\textbf{Lecturer.} Gold is bonded to the basal plane of sapphire over an area $A$, and the interface is at $T=500$ K. Each bond across it has a cubic energy $\lambda(w-u)^3/6$, where $u$ and $w$ are the displacements of its gold end and its sapphire end along the interface normal. We study one channel of heat flow: two gold phonons merge into one sapphire phonon, or the reverse. The problem has three parts.

(a) Derive the conductance per unit area, $G$, of this channel.

(b) Show that $G$ is proportional to $T$ at high temperature, and bound the departure from that law.

(c) Evaluate $G$, the resistance $1/G$, and the linear-response heat flux when the gold is warmer by $\Delta T=5$ K. Find the factor by which $G$ grows when the interface is heated to 1000 K.

For gold, an fcc solid, take the compiled room-temperature elastic constants $C_{11}=192.44$ GPa, $C_{12}=162.98$ GPa and $C_{44}=42$ GPa (Blaschke). For sapphire, Al$_2$O$_3$, take the compiled lattice constant $a_s=4.7589$~\AA{} (Lallet 2009) and Debye temperature $\Theta_s=1047$ K (Wikipedia). The atomic masses are 196.97 amu for Au, 26.98 amu for Al and 16.00 amu for O. Three model parameters are assumed: a cubic lattice parameter $a_g=0.4$ nm on the gold side, 1 bond per basal unit cell of sapphire, and $\lambda=5$ eV/\AA$^3$. The subscripts $g$ and $s$ mean gold and sapphire, and all parameters are held fixed as the temperature changes.

\textbf{Student.} Those data do not fix a phonon spectrum, let alone a rate. What else am I allowed to use?

\textbf{Lecturer.} Four premises. First, each solid is harmonic and in equilibrium at its own temperature, $T_g$ or $T_s$. Second, the coupling is weak and is treated by Fermi's golden rule at lowest order. Third, the rates of different bonds add without interference, so we impose no condition on wave vectors. Fourth, each side is a Debye solid with three modes per atom and a single atomic mass $M$, the mean mass in the case of sapphire. The displacement of a bonded atom has the normalized spectrum
\begin{equation}
D(\omega)=\frac{3\omega^2}{\Omega^3},\qquad 0\le\omega\le\Omega=\frac{k_B\Theta}{\hbar},
\label{eq:debye}
\end{equation}
with $\omega$ an angular frequency. For gold, obtain $\Omega_g$ from the Voigt-averaged elastic constants.

\medskip
\textbf{Student.} Then part (a). The cube has four terms. Which one merges two gold phonons into a sapphire phonon?

\textbf{Lecturer.} The one with two gold displacements and one sapphire displacement, $V=\frac{1}{2}\lambda u^2w$. Let the labels 1 and 2 run over gold modes and 3 over sapphire modes, with annihilation operators $b$ and $c$. Then
\begin{equation}
u=\sum_1\alpha_1(b_1+b_1^\dagger),\qquad w=\sum_3\beta_3(c_3+c_3^\dagger),
\end{equation}
\begin{equation}
\alpha_1^2=\frac{\hbar e_1^2}{2M_g\omega_1},\qquad \beta_3^2=\frac{\hbar e_3^2}{2M_s\omega_3}.
\label{eq:amp}
\end{equation}
Here $e$ is the component of the real, normalized mode vector on the bonded atom along the normal, so that the sum of $e^2\delta(\omega-\omega_{\rm mode})$ over the modes of one side is its $D(\omega)$.

Take two different gold modes and a sapphire mode holding $N_1$, $N_2$ and $N_3$ phonons. The matrix element for merging is $\lambda\alpha_1\alpha_2\beta_3\sqrt{N_1N_2(N_3+1)}$. Square it, apply the golden rule and average over the thermal states. The merging rate is $Wn_1n_2(1+n_3)$, where $n$ is the Bose occupation at the temperature of the mode's own side and
\begin{equation}
W=\frac{2\pi}{\hbar^2}\lambda^2\alpha_1^2\alpha_2^2\beta_3^2\,\delta(\omega_3-\omega_1-\omega_2).
\label{eq:W}
\end{equation}
The splitting rate is $W(1+n_1)(1+n_2)n_3$.

\textbf{Student.} You have lost the factor $\frac12$ in $V$.

\textbf{Lecturer.} The square $u^2$ contains $b_1b_2$ twice, which cancels it. In return, each pair must be counted once. I therefore define the sum over processes as
\begin{equation}
\sum\;\equiv\;\sum_{\rm bonds}\;\frac12\sum_{1,2}\;\sum_3 ,
\label{eq:sum}
\end{equation}
with 1 and 2 running independently over all gold modes.

\textbf{Student.} That gives half weight to the case where both phonons come from the same mode, although that case appears once.

\textbf{Lecturer.} Half is its correct weight. Its matrix element keeps the $\frac12$ and is $\frac12\lambda\alpha_1^2\beta_3\sqrt{N_1(N_1-1)(N_3+1)}$. In a thermal state the mean of $N_1(N_1-1)$ is $2n_1^2$, so the rate is $\frac12Wn_1^2(1+n_3)$. For the reverse process the mean of $(N_1+1)(N_1+2)$ is $2(1+n_1)^2$, and the same half appears.

Each merging carries the energy $\hbar\omega_3$ across. The heat flux, counted positive from gold to sapphire, is
\begin{equation}
q=\frac1A\sum\hbar\omega_3W\left[n_1n_2(1+n_3)-(1+n_1)(1+n_2)n_3\right].
\label{eq:flux}
\end{equation}

\textbf{Student.} The two products look nothing alike. Why should they cancel at equal temperatures?

\textbf{Lecturer.} A Bose occupation at temperature $T$ obeys $1+n=n\,e^{\hbar\omega/k_BT}$. Use this for all three modes, together with $\omega_3=\omega_1+\omega_2$. The bracket becomes
\begin{equation}
n_1n_2(1+n_3)\left\{1-\exp\left[\frac{\hbar\omega_3}{k_B}\left(\frac1{T_g}-\frac1{T_s}\right)\right]\right\},
\end{equation}
which vanishes at $T_g=T_s$. Now put $T_s=T$ and $T_g=T+\Delta T$. To first order in $\Delta T$ the factor in braces is $\hbar\omega_3\Delta T/(k_BT^2)$. With $q=G\,\Delta T$,
\begin{equation}
G=\frac{1}{Ak_BT^2}\sum W(\hbar\omega_3)^2\,n_1n_2(1+n_3),
\label{eq:G}
\end{equation}
where all occupations are taken at $T$. That answers (a). Since $W$ is a rate, the unit is $\mathrm{s^{-1}\,J^2/(m^2\,J\,K)}=\mathrm{W\,m^{-2}\,K^{-1}}$.

\medskip
\textbf{Student.} For (b) I expect a plateau. The heat capacity of a mode saturates at $k_B$, so why would a conductance keep growing?

\textbf{Lecturer.} Count the occupation factors. A harmonic coupling, proportional to $uw$, exchanges one phonon for another of the same frequency. The steps above then give the weight $n(1+n)$. For $k_BT\gg\hbar\omega$ it tends to $(k_BT/\hbar\omega)^2$ and cancels the $T^2$ in the denominator, which is your plateau. Equation (\ref{eq:G}) has three such factors, and $W$ does not depend on temperature. When $k_BT\gg\hbar\omega_3$ for all contributing processes, $G$ approaches
\begin{equation}
G_\infty=\frac{k_B^2T}{\hbar A}\sum W\frac{\omega_3}{\omega_1\omega_2}.
\label{eq:high}
\end{equation}

\textbf{Student.} But the terms with three occupations cancel between merging and splitting in (\ref{eq:flux}). Are you counting a power of $T$ that is not there?

\textbf{Lecturer.} Cancel them first, and then put $n=k_BT/\hbar\omega$ on each side. The leading part of the bracket is
\begin{equation}
n_1n_2-n_3(1+n_1+n_2)\;\longrightarrow\;\frac{k_B^2\,T_g\,(T_g-T_s)}{\hbar^2\omega_1\omega_2}.
\end{equation}
Insert this in (\ref{eq:flux}) and you recover (\ref{eq:high}), with $T_g$ in place of $T$. Of the two remaining powers of temperature, one is the driving difference and the other is the temperature of the gold.

\textbf{Student.} I still object. We are at 500 K and the Debye temperature of sapphire is 1047 K. That is no high-temperature limit.

\textbf{Lecturer.} The delta function restricts the sapphire modes to $\omega_3\le2\Omega_g$, so the gold cutoff sets the scale. To see how, evaluate the sum. By (\ref{eq:debye}) and (\ref{eq:amp}), a sum over gold modes weighted by $\alpha_1^2$ becomes an integral with weight $3\hbar\omega_1\,d\omega_1/(2M_g\Omega_g^3)$, and likewise for sapphire. Let $\sigma$ be the number of bonds per unit area, and suppose $2\Omega_g\le\Omega_s$, which we shall check. Every gold pair then finds a sapphire mode, and the delta function removes the integral over $\omega_3$. Equations (\ref{eq:W}), (\ref{eq:sum}) and (\ref{eq:G}) give
\begin{equation}
G=\frac{27\pi\sigma\lambda^2\hbar^3}{8M_g^2M_s\Omega_g^6\Omega_s^3k_BT^2}\int_0^{\Omega_g}\!\!\int_0^{\Omega_g}\omega_1\omega_2\omega_3^3\,n_1n_2(1+n_3)\,d\omega_1\,d\omega_2 .
\end{equation}
Write $z=\hbar\omega/k_BT$, so that $n=e^{-z/2}/[2\sinh(z/2)]$ and $1+n=e^{z/2}/[2\sinh(z/2)]$. Because $z_3=z_1+z_2$, the exponentials cancel:
\begin{equation}
n_1n_2(1+n_3)=\frac{f(z_1)f(z_2)f(z_3)}{z_1z_2z_3},\qquad f(z)=\frac{z/2}{\sinh(z/2)}.
\end{equation}
With $x=\omega_1/\Omega_g$, $y=\omega_2/\Omega_g$ and $\theta=\Theta_g/T$, the result is
\begin{equation}
G=\frac{27\pi\sigma\lambda^2k_B^2T}{8M_g^2M_s\Omega_g^2\Omega_s^3}\,J(\theta),
\label{eq:GJ}
\end{equation}
\begin{equation}
J(\theta)=\int_0^1\!\!\int_0^1(x+y)^2f(\theta x)\,f(\theta y)\,f\big(\theta(x+y)\big)\,dx\,dy .
\label{eq:J}
\end{equation}
The sapphire cutoff stands in the prefactor and is absent from $J$. As $\theta\to0$ each $f$ tends to 1, and $J(0)=\frac13+\frac12+\frac13=\frac76$. Hence
\begin{equation}
G_\infty=\frac{63\pi}{16}\,\frac{\sigma\lambda^2k_B^2\,T}{M_g^2M_s\Omega_g^2\Omega_s^3},
\label{eq:Ginf}
\end{equation}
which is linear in $T$ and free of $\hbar$.

\textbf{Student.} A limit does not tell me the error at finite $\theta$.

\textbf{Lecturer.} Then we bound it. Comparing power series term by term, with $(2m+1)!\ge6^m m!$, gives $1\le1/f(z)\le e^{z^2/24}$. Since $e^{-p}\ge1-p$, the product of the three factors $f$ lies between $1-(z_1^2+z_2^2+z_3^2)/24$ and 1. The integral we need is
\begin{equation}
\int_0^1\!\!\int_0^1(x+y)^2\left[x^2+y^2+(x+y)^2\right]dx\,dy=\frac{287}{90}.
\end{equation}
Multiply by $\theta^2/24$ and divide by $J(0)$ to obtain
\begin{equation}
1-\frac{41}{360}\,\theta^2\le\frac{G}{G_\infty}\le1 .
\label{eq:bound}
\end{equation}
The linear law is approached from below, with no correction of first order in $\theta$. That completes (b).

\medskip
\textbf{Student.} For (c) I need the gold cutoff. The Voigt averages for the transverse and longitudinal moduli are
\begin{equation}
C_T=\frac{C_{11}-C_{12}+3C_{44}}{5}=31.1\ \mathrm{GPa},
\end{equation}
\begin{equation}
C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5}=214\ \mathrm{GPa}.
\end{equation}
Four atoms per cubic cell give the model a number density $\nu=4/a_g^3=62.5$ nm$^{-3}$ and a mass density $\rho=\nu M_g=20.4$ g/cm$^3$. The sound speeds $\sqrt{C/\rho}$ are $v_T=1.23$ km/s and $v_L=3.24$ km/s. A branch of speed $v$ has $\Omega_g^3/(6\pi^2v^3)$ modes per unit volume below the cutoff, and the three branches must hold $3\nu$. So
\begin{equation}
\Omega_g=\left(\frac{18\pi^2\nu}{v_L^{-3}+2v_T^{-3}}\right)^{1/3}=21.6\ \mathrm{ps^{-1}},
\end{equation}
which means $\Theta_g=165$ K and $\theta=0.331$.

\textbf{Lecturer.} On the other side, $\Omega_s=k_B\Theta_s/\hbar=137$ ps$^{-1}$. This exceeds $2\Omega_g=43.3$ ps$^{-1}$, as we supposed. The mean atomic mass is $M_s=(2M_{\rm Al}+3M_{\rm O})/5=20.39$ amu. The hexagonal basal cell has area $\sqrt3\,a_s^2/2$, so $\sigma=5.10$ nm$^{-2}$.

\textbf{Student.} Before we multiply: you assumed weak coupling, yet (\ref{eq:Ginf}) grows without limit. Weak compared with what?

\textbf{Lecturer.} Compare $V$ with the thermal energy through $\varepsilon^2=\langle V^2\rangle/(k_BT)^2$, using classical averages in the uncoupled solids. We take weak coupling to mean $\varepsilon\ll1$. Equipartition gives
\begin{equation}
\langle u^2\rangle=\frac{k_BT}{M_g}\int_0^{\Omega_g}\frac{D(\omega)}{\omega^2}\,d\omega=\frac{3k_BT}{\kappa_g},\qquad \kappa_g=M_g\Omega_g^2,
\end{equation}
and likewise $\langle w^2\rangle=3k_BT/\kappa_s$ with $\kappa_s=M_s\Omega_s^2$. The two displacements are independent and Gaussian, so $\langle u^4w^2\rangle=3\langle u^2\rangle^2\langle w^2\rangle$ and
\begin{equation}
\varepsilon^2=\frac{81}{4}\,\frac{\lambda^2k_BT}{\kappa_g^2\kappa_s}
=\frac{81}{4}\,\frac{(5\ \mathrm{eV}/\mbox{\AA}^3)^2\,(0.0431\ \mathrm{eV})}{(9.56\ \mathrm{eV}/\mbox{\AA}^2)^2\,(39.7\ \mathrm{eV}/\mbox{\AA}^2)} .
\end{equation}
The units cancel, and $\varepsilon=0.0775$, less than a tenth. Because $\varepsilon^2$ is proportional to $T$, the weak-coupling premise limits the linear law from above in temperature, while $\theta\ll1$ limits it from below.

The same parameter shortens the arithmetic, since (\ref{eq:Ginf}) can be written as
\begin{equation}
G_\infty=\frac{7\pi}{36}\,\varepsilon^2\,\sigma k_B\frac{\Omega_g^2}{\Omega_s}.
\end{equation}

\textbf{Student.} Here $\Omega_g^2/\Omega_s=3.42$ ps$^{-1}$. Multiplying by $\sigma k_B$ gives the unit $\mathrm{s^{-1}\,m^{-2}\,J\,K^{-1}}$, a conductance per area, and the value 240 MW\,m$^{-2}$\,K$^{-1}$. Therefore
\begin{equation}
G_\infty=\frac{7\pi}{36}\,(0.0775)^2\times240\ \mathrm{MW\,m^{-2}\,K^{-1}}=0.883\ \mathrm{MW\,m^{-2}\,K^{-1}},
\end{equation}
and the slope is $G_\infty/T=1.77$ kW\,m$^{-2}$\,K$^{-2}$. By (\ref{eq:bound}), $G$ falls short of $G_\infty$ by at most 1.24 percent.

\textbf{Lecturer.} Numerical integration of (\ref{eq:J}) gives $J=1.152$, a shortfall of 1.23 percent, inside your bound. Equation (\ref{eq:GJ}) then yields
\begin{equation}
G=0.872\ \mathrm{MW\,m^{-2}\,K^{-1}},\qquad \frac1G=1.15\ \mathrm{m^2\,K\,MW^{-1}},
\end{equation}
and for $\Delta T=5$ K the linear-response flux is $q=G\,\Delta T=4.36$ MW\,m$^{-2}$. At 1000 K, where $\varepsilon=0.110$, the same formula gives 1.76 MW\,m$^{-2}$\,K$^{-1}$. Doubling the temperature multiplies $G$ by 2.02, slightly more than 2 because the shortfall has shrunk.

\textbf{Student.} Does this channel reach any sapphire mode that a harmonic bond would miss?

\textbf{Lecturer.} A harmonic bond conserves frequency, so it feeds sapphire modes up to $\Omega_g$. In $J(0)$ those modes occupy the triangle $x+y\le1$, which contributes $\frac14$ out of $\frac76$. In the high-temperature limit the remaining fraction, $\frac{11}{14}$, of this channel's heat enters modes between $\Omega_g$ and $2\Omega_g$, above the gold spectrum.

To see this division of the heat, resolve the integral (\ref{eq:J}) in the sapphire frequency $s=x+y=\omega_3/\Omega_g$ and plot $(dG/ds)/G_\infty$, whose area is $G/G_\infty$, with $\Theta_g=165$ K held fixed. In the high-temperature limit the spectrum is $\frac67s^3$ below the gold cutoff and $\frac67s^2(2-s)$ above it, so it peaks at $s=\frac43$, beyond the reach of a harmonic bond. At 500 K the curve lies just below this limit, while at 100 K it falls well short, most of all above the cutoff.

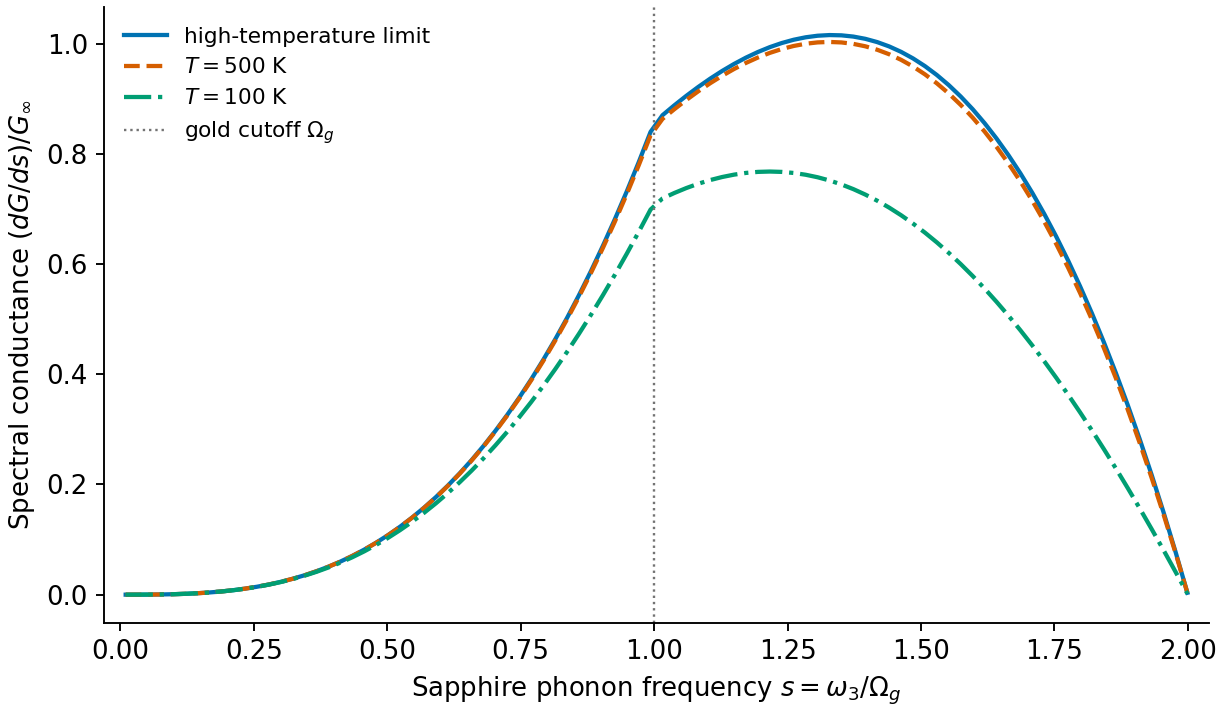

\textbf{Student.} May I then call our $G$ the conductance of a gold--sapphire interface?

\textbf{Lecturer.} No. It is the conductance of one channel in the model we stated. It is proportional to the assumed $\sigma\lambda^2$ and depends on the assumed $a_g$. Harmonic transmission and the other three-phonon processes lead to different final states, so in the golden rule they add their own terms to the flux. For this channel, under the four premises and with $2\Omega_g\le\Omega_s$, the answer is $G=0.872$ MW\,m$^{-2}$\,K$^{-1}$ at 500 K, and $G$ is proportional to $T$ within the bound (\ref{eq:bound}).